# Reading a nitride's composition from a phase boundary

A silicon nitride SiN$_a$ coexists with SiO$_2$ under N$_2$ and O$_2$ at 1600 K. The nitrogen content $a$ and the standard Gibbs energy of oxidation are unknown. Both can be found from the position and slope of one line.

**Premises.** The two solids are pure phases of fixed composition with unit activity, and no third solid takes part. The gases are ideal, $p^\circ = 1$ bar, and $\log$ means $\log_{10}$.

## The data

The nitrogen pressure is set and the oxygen pressure at coexistence is read. These values are made for the exercise and rounded to two decimals.

| $x=\log(p_{\mathrm{N_2}}/p^\circ)$ | $y=\log(p_{\mathrm{O_2}}/p^\circ)$ |
|---:|---:|
| −2 | −19.46 |
| −1 | −18.74 |
| 0 | −18.11 |
| 1 | −17.41 |

Take $x$ and $T$ as exact. Each $y$ has an independent error of zero mean and standard deviation $\sigma=$ 0.03, rounding included. In addition, all four share one unknown calibration offset of zero mean and standard deviation $\sigma_c=$ 0.05, independent of the other errors.

## Step 1: the slope of a boundary

Write both phases per atom of M, so that M cancels:

$$\mathrm{MX}_a\mathrm{Y}_b+\tfrac{c-a}{2}\,\mathrm{X_2}+\tfrac{d-b}{2}\,\mathrm{Y_2}\rightarrow \mathrm{MX}_c\mathrm{Y}_d .$$

A negative coefficient means that the gas is released.

**Predict:** what does a constant $K$ at fixed $T$ imply for the two pressures?

With unit activities for the solids, equilibrium requires

$$\tfrac{c-a}{2}\log\frac{p_{\mathrm{X_2}}}{p^\circ}+\tfrac{d-b}{2}\log\frac{p_{\mathrm{Y_2}}}{p^\circ}=-\log K .$$

This is a straight line. For $c\neq a$ its slope is

$$\frac{d\log p_{\mathrm{X_2}}}{d\log p_{\mathrm{Y_2}}}=-\frac{d-b}{c-a}.$$

Plot $\log p_{\mathrm{X_2}}$ upward and $\log p_{\mathrm{Y_2}}$ to the right. If only the Y content changes ($c=a$), the line is vertical; if only the X content changes ($d=b$), it is horizontal.

## Step 2: apply it to the nitride

Let X be nitrogen and Y oxygen. Then $b=c=0$ and $d=2$.

**Predict:** what is the slope when $y$ is plotted against $x$, as in the table?

The general formula gives $dx/dy=2/a$, so the table's slope is the reciprocal, $a/2$. The reaction is

$$\mathrm{SiN}_a+\mathrm{O_2}\rightarrow\mathrm{SiO_2}+\tfrac a2\,\mathrm{N_2},$$

and its equilibrium condition is

$$y=\alpha+\beta x,\qquad \beta=\frac a2,\qquad \alpha=-\log K .$$

Since $\Delta G^\circ=-RT\ln K$, the intercept gives

$$\Delta G^\circ=RT\ln(10)\,\alpha .$$

## Step 3: fit the line

Minimising $\sum_i(y_i-\alpha-\beta x_i)^2$ gives, with $S=\sum_i(x_i-\bar x)^2$,

$$\hat\beta=\frac{\sum_i(x_i-\bar x)\,y_i}{S},\qquad \hat\alpha=\bar y-\hat\beta\bar x .$$

The data yield $\hat\beta=$ 0.678 and $\hat\alpha=$ -18.091. Every residual is smaller in magnitude than $\sigma$. The inferred nitrogen content is $\hat a=2\hat\beta=$ 1.36.

## Step 4: carry the errors through

**Predict:** which result does the shared offset disturb, the composition or the Gibbs energy?

Let the error of reading $i$ be $\varepsilon_i+\eta$, with $\eta$ the offset. Because $\sum_i(x_i-\bar x)=0$, the offset drops out of the slope:

$$\delta\hat\beta=\frac{\sum_i(x_i-\bar x)\,\varepsilon_i}{S},\qquad \sigma_a=2\sigma_\beta=\frac{2\sigma}{\sqrt S}.$$

Thus $\sigma_a=$ 0.027.

The intercept error is $\delta\hat\alpha=\bar\varepsilon+\eta-\bar x\,\delta\hat\beta$. The covariance of $\bar\varepsilon$ and $\delta\hat\beta$ is proportional to $\sum_i(x_i-\bar x)$ and vanishes. For $n=4$ readings,

$$\sigma_\alpha^2=\sigma^2\left(\frac1n+\frac{\bar x^2}{S}\right)+\sigma_c^2,\qquad \sigma_{\Delta G}=RT\ln(10)\,\sigma_\alpha .$$

Hence $\Delta G^\circ=$ -554.2 kJ/mol with a standard error of 1.6 kJ/mol, per mole of Si. The offset contributes more to this error than the independent scatter does.

## Step 5: identify the phase

**Predict:** which formula fits better, SiN or Si$_3$N$_4$?

Si$_3$N$_4$ has $a=4/3$, which lies 0.84 standard errors from $\hat a$. SiN has $a=1$, which lies 13 standard errors away. Of these two candidates, the data favour Si$_3$N$_4$.

$\log(p_{\mathrm{O_2}}/p^\circ)$ at coexistence is plotted against $\log(p_{\mathrm{N_2}}/p^\circ)$ at 1600 K, with a line for each candidate drawn through the mean point $(\bar x,\bar y)$ of the readings. The readings follow the Si$_3$N$_4$ line, whereas the SiN line is too shallow: it passes above the first reading and below the last.

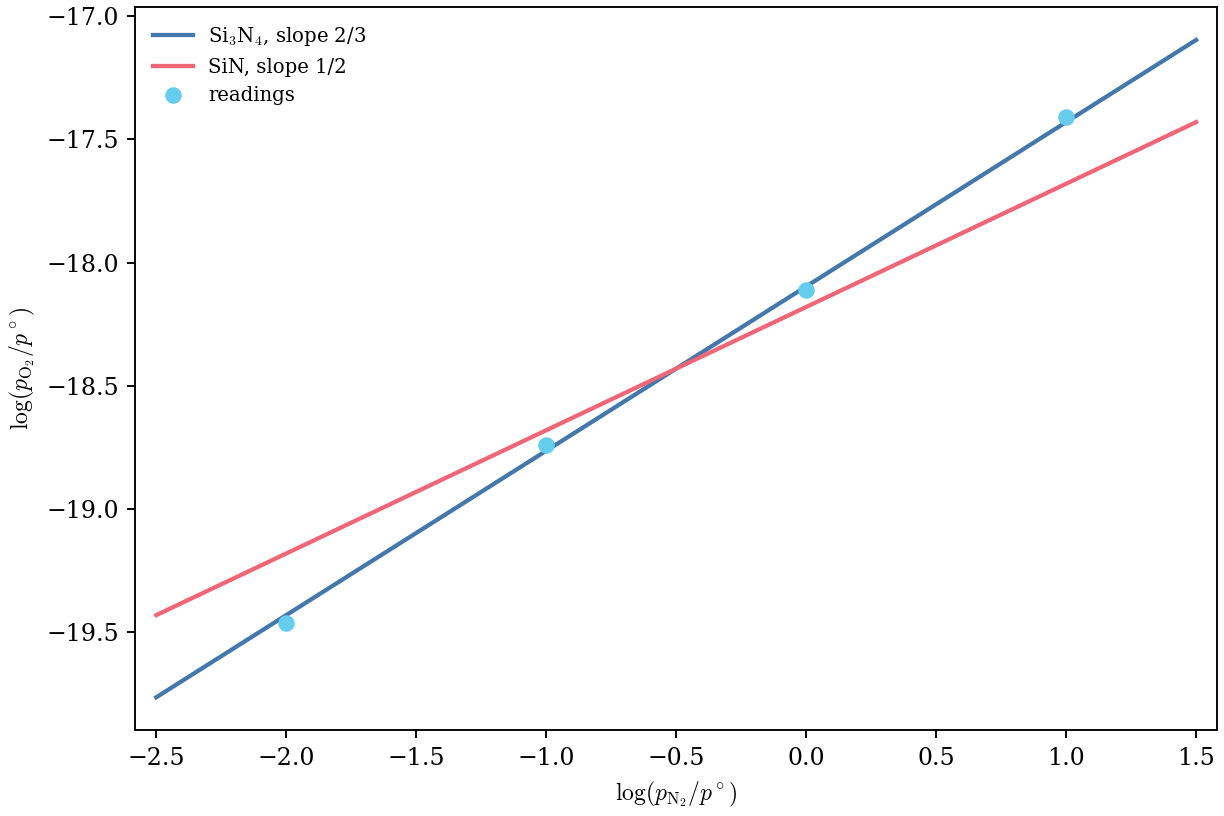

Now adopt $a=4/3$ as a premise. The slope is fixed at $2/3$, and one parameter remains:

$$\hat\alpha_0=\bar y-\tfrac23\bar x,\qquad \sigma_{\alpha_0}^2=\frac{\sigma^2}{n}+\sigma_c^2 .$$

For the full reaction

$$\mathrm{Si_3N_4}+3\,\mathrm{O_2}\rightarrow3\,\mathrm{SiO_2}+2\,\mathrm{N_2},$$

both the Gibbs energy and its error are three times the values per Si: $\Delta G^\circ=$ -1663.0 kJ/mol with a standard error of 4.8 kJ/mol.

**Predict:** can more readings with the same offset make this error vanish?

No. As $n$ grows, $\sigma^2/n$ tends to zero but $\sigma_c^2$ stays. The error of the full reaction's Gibbs energy therefore tends to $3RT\ln(10)\,\sigma_c=$ 4.6 kJ/mol.